OPTIMUM FIRING INSTANT OF A SENSE AMPLIFIER

1. The circuit and the question

In a memory read, the selected cell draws current from one of two precharged bit lines, so that a voltage difference builds up between them. The sense amplifier considered here is a latch of two cross-coupled inverters whose nodes, a and b, are tied to the bit lines through a pair of switches. Firing the amplifier opens the switches and turns on the positive feedback of the latch. Firing later costs time on the bit lines but gives the latch a larger signal to start from. We seek the firing instant that makes the whole read shortest.

Time t is counted from the start of the cell current. The signal is the node difference v = V_a − V_b, with the sides labelled so that the stored bit drives v positive. The firing instant is t_f, and the difference at that instant is v_f. The read is complete when v first reaches a fixed output level Vout, and the time at which this happens is the total delay t_d. The model is free of noise and rests on four premises.

Premise 1: linear development. Before firing, each latch node follows its bit line, and the latch draws no current. Each side is one lumped capacitance C = C_B + C_L, where C_B belongs to the bit line and C_L to the latch node. Both sides start at the same voltage, and the cell draws a constant current I from side b. Therefore

dv/dt = s,   s = I/C,   v(0) = 0,   (1)

and the difference at firing is v_f = s t_f.

Premise 2: isolation. Firing is instantaneous and leaves v unchanged. From then on the latch nodes receive no cell current and are not loaded by C_B.

Premise 3: linear regeneration. After firing, each inverter has a constant transconductance g_m and a constant output conductance g_o, with g_m > g_o. The mismatch between the two inverters is a constant current difference ΔI. With node voltages measured from the nominal trip point of the inverters,

C_L dV_a/dt = −g_m V_b − g_o V_a − ΔI/2,
C_L dV_b/dt = −g_m V_a − g_o V_b + ΔI/2.   (2)

Subtracting the second equation from the first gives C_L dv/dt = g v − ΔI, where g = g_m − g_o. Define the regeneration time constant T = C_L/g and the offset Vos = ΔI/g. Then

dv/dt = (v − Vos)/T.   (3)

The offset is adverse, which in this sign convention means Vos > 0: the latch has its unstable balance point on the side toward which the cell is driving it.

Premise 4: fixed parameters and a sufficiently high target. The quantities s, T, Vos and Vout do not depend on the firing instant, and Vout > Vos + sT.

Equation (3) decides which firing levels give a correct read. If v_f < Vos, the difference falls after firing and the latch moves toward the wrong state. If v_f = Vos, it stays at the balance point. The admissible levels are therefore Vos < v_f ≤ Vout. We call u₀ = v_f − Vos the net initial signal, and we write U = Vout − Vos for the output level measured from the balance point.

The result to be proved is that, under these four premises, the total delay is least for

v_f* = Vos + sT,   u₀* = sT,   t_f* = Vos/s + T,   (4)

where the star marks the optimum.

2. First route: solve for the waveform and minimise the delay

This route works in the time domain. It finds v(t), reads off the delay as a function of the firing instant, and locates the minimum of that function by differentiation.

Before firing, equation (1) gives v = st. The net initial signal is then

u₀ = s t_f − Vos.

After firing, put u = v − Vos. Since Vos is constant, equation (3) becomes du/dt = u/T, whose solution with u = u₀ at t = t_f is an exponential. Restoring the offset,

v(t) = Vos + u₀ exp[(t − t_f)/T]   for t ≥ t_f.   (5)

The read ends when the exponential term equals U. The time spent in regeneration is thus T ln(U/u₀), and adding the time spent before firing gives

t_d = t_f + T ln[U/(s t_f − Vos)].   (6)

The first term grows with t_f and the second falls. The second term also grows without bound as s t_f approaches Vos from above, so a firing level that barely clears the offset gives a correct but arbitrarily slow read.

By Premise 4, U, s, T and Vos are constants in equation (6). Its first two derivatives are

dt_d/dt_f = 1 − sT/(s t_f − Vos) = 1 − sT/u₀,   (7)

d²t_d/dt_f² = s²T/u₀².   (8)

Equation (7) sets a cost against a gain. Waiting a further short time δt costs δt. It also raises the net initial signal by the fraction s δt/u₀, which shortens regeneration by T s δt/u₀. Waiting pays while u₀ < sT and loses once u₀ > sT.

The first derivative vanishes at u₀ = sT. Premise 4 places this point inside the admissible interval, because it states that sT < U. The second derivative is positive over the whole interval, so the delay is strictly convex and the stationary point is its unique global minimum. The difference at firing is Vos + sT, and division by s gives t_f* = Vos/s + T. This proves equation (4).

Substituting the optimum into equation (6) gives the least delay,

t_min = Vos/s + T + T ln[U/(sT)].   (9)

Its three terms are the time needed to cancel the offset, one further time constant spent building the net signal, and the regeneration time. The output level appears in the least delay but not in the optimum firing instant, because it enters equation (6) as the additive constant T ln U.

The same formula gives the price of firing at another instant. Define the normalised net signal

x = u₀/(sT) = 1 + (t_f − t_f*)/T.

Then t_f = Vos/s + Tx and ln(U/u₀) = ln[U/(sT)] − ln x. Subtracting equation (9) from equation (6) leaves

t_d − t_min = T (x − 1 − ln x).   (10)

Firing earlier than the optimum by T or more makes x ≤ 0, and the read fails. Consider a smaller timing error of size εT, with 0 < ε < 1, such that the late firing level does not exceed Vout, that is, (1 + ε)sT ≤ U. The penalty is T[−ε − ln(1 − ε)] if the firing is early and T[ε − ln(1 + ε)] if it is late. The early penalty exceeds the late one by

T ln[(1 + ε)/(1 − ε)] − 2Tε = 2T (artanh ε − ε).

This is positive, since artanh ε = ε + ε³/3 + ε⁵/5 + … has positive terms. In this range an early error thus costs more than a late error of the same size.

3. Second route: take the faster mechanism at every voltage

This route uses voltage as the independent variable. It needs neither the waveform (5) nor a derivative of the delay. It sets a lower bound on the delay of every admissible read and then finds the read that attains the bound.

The circuit has two mechanisms for raising v. At a given level v, the bit lines raise it at the rate r_B and the fired latch raises it at the rate r_L. From equations (1) and (3),

r_B(v) = s,   r_L(v) = (v − Vos)/T.   (11)

In an admissible read the rate in use is positive throughout, so v climbs from 0 to Vout and passes each level once. Crossing a small interval dv at rate r takes the time dv/r. By Premise 2 no voltage is gained or lost at firing, so the two phases join at v_f. Writing ∫[p → q] for an integral from p to q, we have

t_d = ∫[0 → v_f] dv/r_B + ∫[v_f → Vout] dv/r_L.   (12)

Every admissible read covers the same voltage interval. The choice of firing level decides which mechanism covers which part of it.

Let r_max(v) be the larger of r_B(v) and r_L(v). It is positive at every level, since it is at least s. Whichever mechanism is in use at level v, its rate cannot exceed r_max(v), so the interval dv takes at least the time dv/r_max. Adding up the intervals gives

t_d ≥ ∫[0 → Vout] dv/r_max(v).   (13)

The right side contains no firing level. It is a lower bound for all admissible reads.

A read attains this bound if it uses the faster mechanism at every level. The circuit allows one changeover, from the bit lines to the latch, so we must check that the faster mechanisms come in that order. From equation (11),

r_L − r_B = (v − v_x)/T,   with v_x = Vos + sT.   (14)

Below the crossing level v_x the bit lines are faster, and above it the latch is faster. By Premise 4 the crossing lies below Vout. Firing at v_f = v_x therefore uses the faster mechanism throughout and turns the inequality (13) into an equality. No admissible read is shorter.

To see that no other firing level does as well, subtract equation (12) written for v_x from equation (12) written for v_f. The intervals that both reads cover by the same mechanism cancel, leaving

t_d(v_f) − t_d(v_x) = ∫[v_x → v_f] (1/r_B − 1/r_L) dv.   (15)

If v_f > v_x, the latch is the faster mechanism between the two levels, so the integrand is positive and so is the integral. If Vos < v_f < v_x, the integrand is negative but the limits run downward, and the integral is again positive. The optimum is therefore unique. It lies at v_f* = Vos + sT, with net initial signal sT and firing instant v_f*/s = Vos/s + T. This proves equation (4) a second time.

The optimum has been found without evaluating an integral. Evaluating the bound now gives the least delay:

∫[0 → v_x] dv/s + ∫[v_x → Vout] T dv/(v − Vos) = (Vos + sT)/s + T ln[U/(sT)].

This agrees with equation (9). Likewise, the substitution v = Vos + sTz turns equation (15) into T ∫[1 → x] (1 − 1/z) dz = T (x − 1 − ln x), in agreement with equation (10).

This route also gives a way to recognise the optimum on a waveform. The slope of v is s just before firing and u₀/T just after, so the ratio of the two slopes is x. If the slope drops at firing, the amplifier was fired too early, and if it jumps up, the amplifier was fired too late. At the optimum the ramp joins the regeneration curve without a kink.

4. What each route assumes

Both routes describe the circuit by the single voltage v. Both take that voltage to be continuous at firing, and both hold the output level and the circuit parameters fixed as the firing instant is varied. They differ in how they use the linear laws (1) and (3).

The first route uses both linear laws from its first step. The constant slope makes u₀ a linear function of t_f, and the linear latch makes the regeneration time a logarithm of u₀. The route then differentiates the delay, and it uses the convexity shown in equation (8) to pass from a stationary point to a global minimum. In return it supplies the waveform along with the delay.

The second route reaches its bound and its uniqueness argument from three weaker conditions:

(a) In each phase, dv/dt is a continuous function of v alone, and that function does not depend on the firing instant.

(b) The bit-line rate r_B is positive from 0 to Vout.

(c) The difference r_L − r_B is negative below some level v_x and positive above it, with 0 < v_x < Vout.

A firing level is then admissible if r_L is positive from that level up to Vout. Equations (12), (13) and (15) hold as written, and the optimum is the level at which the two rates are equal:

r_L(v_f*) = r_B(v_f*).   (16)

The linear laws serve to verify these conditions and to turn equation (16) into Vos + sT. Three changes of premise show what the particular value sT depends on.

A latch with limited current. Replace the linear latch rate by r_L = (V_s/T) tanh[(v − Vos)/V_s], where V_s is a saturation voltage. This rate has the slope 1/T at the balance point, as before, but stays below V_s/T. It increases with v, so condition (c) holds if sT < V_s and the crossing lies below Vout. Equation (16) gives

u₀* = V_s artanh(sT/V_s).   (17)

This exceeds sT and tends to sT as V_s grows without bound. Since the integral of coth is ln sinh, equation (12) gives the least delay as

(Vos + u₀*)/s + T ln[sinh(U/V_s)/sinh(u₀*/V_s)].   (18)

A latch that is not isolated. Keep the linear latch, but leave the switches closed after firing. Each node in equations (2) then has the full capacitance C, and the cell current I is still drawn from node b. Subtraction gives C dv/dt = I + g(v − Vos), so that

r_L = s + (v − Vos)/T_c,   with T_c = C/g.

The two rates now cross at v = Vos, and by equation (16) the optimum net initial signal is zero. Equation (12) gives the least delay as

Vos/s + T_c ln[1 + U/(sT_c)].   (19)

The term sT in equation (4) is thus a consequence of isolation. An isolated latch gives up the slope s when it fires, so it should wait until it can supply that slope itself.

A low output level. Keep Premises 1 to 3, but let Vos < Vout ≤ Vos + sT. The derivative (7) is then negative at every firing level below Vout, and the rates do not cross below Vout. The delay is least when the bit lines carry the signal all the way to the output level, which takes the time Vout/s.

5. A cache with short bit lines

Take a cache column whose latch has an adverse offset of 10 mV. All its other parameters are assumed round values of a model circuit, and the results below belong to that model. The bit line has 64 cells, each adding 0.25 fF, and the cell current is 25 µA. The latch has C_L = 4 fF, g_m = 300 µA/V and g_o = 50 µA/V. The output level is Vout = 400 mV.

The capacitance per side before firing is C = 20 fF, which gives the slope s = 1.25 mV/ps. The regeneration constant is T = 16 ps. The optimum net initial signal is therefore sT = 20 mV, and the amplifier should fire at

v_f* = 30 mV,   t_f* = 24 ps.

This level lies below Vout, as Premise 4 requires. Regeneration takes a further 47.5 ps, and the least total delay is 71.5 ps.

Equation (6) gives the following delays for a set of trial firing levels, with the optimum in the fourth row.

v_f (mV) | t_f (ps) | Regeneration (ps) | t_d (ps)
11.0 | 8.8 | 95.5 | 104.3
15.0 | 12.0 | 69.7 | 81.7
20.0 | 16.0 | 58.6 | 74.6
30.0 | 24.0 | 47.5 | 71.5
50.0 | 40.0 | 36.4 | 76.4
100.0 | 80.0 | 23.5 | 103.5

By equation (10), firing 8 ps before the optimum adds 3.09 ps to the read, while firing the same time after it adds 1.51 ps.

The total delay climbs steeply as the firing level drops toward the offset, but only gently beyond its minimum of 71.5 ps at v_f* = 30 mV. The figure plots equation (6) and its two terms against v_f for the short line, with s = 1.25 mV/ps, T = 16 ps, Vos = 10 mV and Vout = 400 mV held fixed. The minimum lies where the regeneration time falls exactly as fast as the time before firing grows.

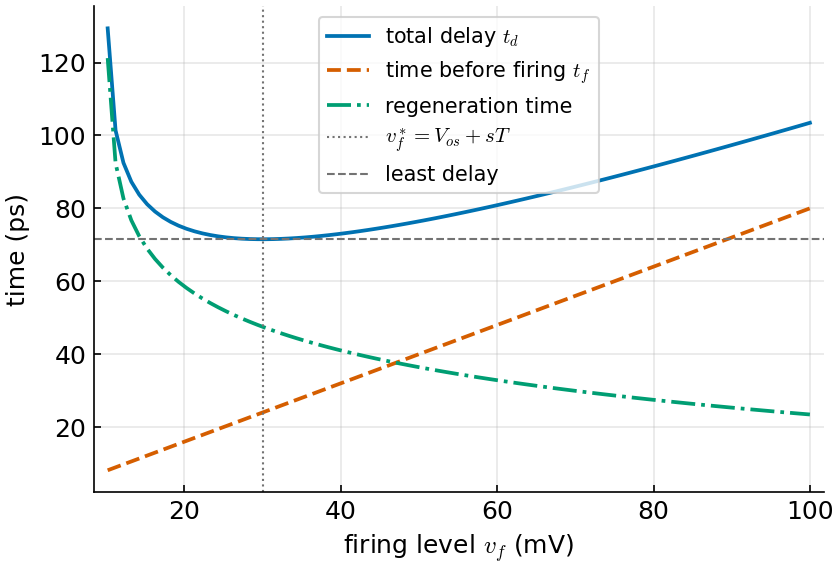

The length of the bit line decides which of the two terms in Vos + sT is larger. For N cells of capacitance C₁ each,

sT = I C_L/[g (N C₁ + C_L)].

This falls as N grows, and it equals the offset at N = [I C_L/(g Vos) − C_L]/C₁, which is 144 cells in the model. The short line has fewer cells than this, so sT is the larger part of its optimum firing level. For an assumed long line of 512 cells with the same cell and latch, sT is 3.03 mV and the offset is the larger part. That line should fire at 13.0 mV, reached after 68.8 ps, and its least delay is 147 ps. For both lengths the optimum instant comes one time constant T after the bit-line difference has passed the offset.

Finally, apply the first two changes of premise from section 4 to the short line. With an assumed saturation voltage V_s = 100 mV, equation (17) moves the optimum net signal from 20 mV to 20.3 mV, and equation (18) gives a least delay of 101 ps. With the linear latch left connected to the bit lines, the time constant becomes T_c = 80 ps and the best firing level is the offset itself. Equation (19) then gives a least delay of 135 ps, which is longer than the 71.5 ps of the isolated latch fired at Vos + sT.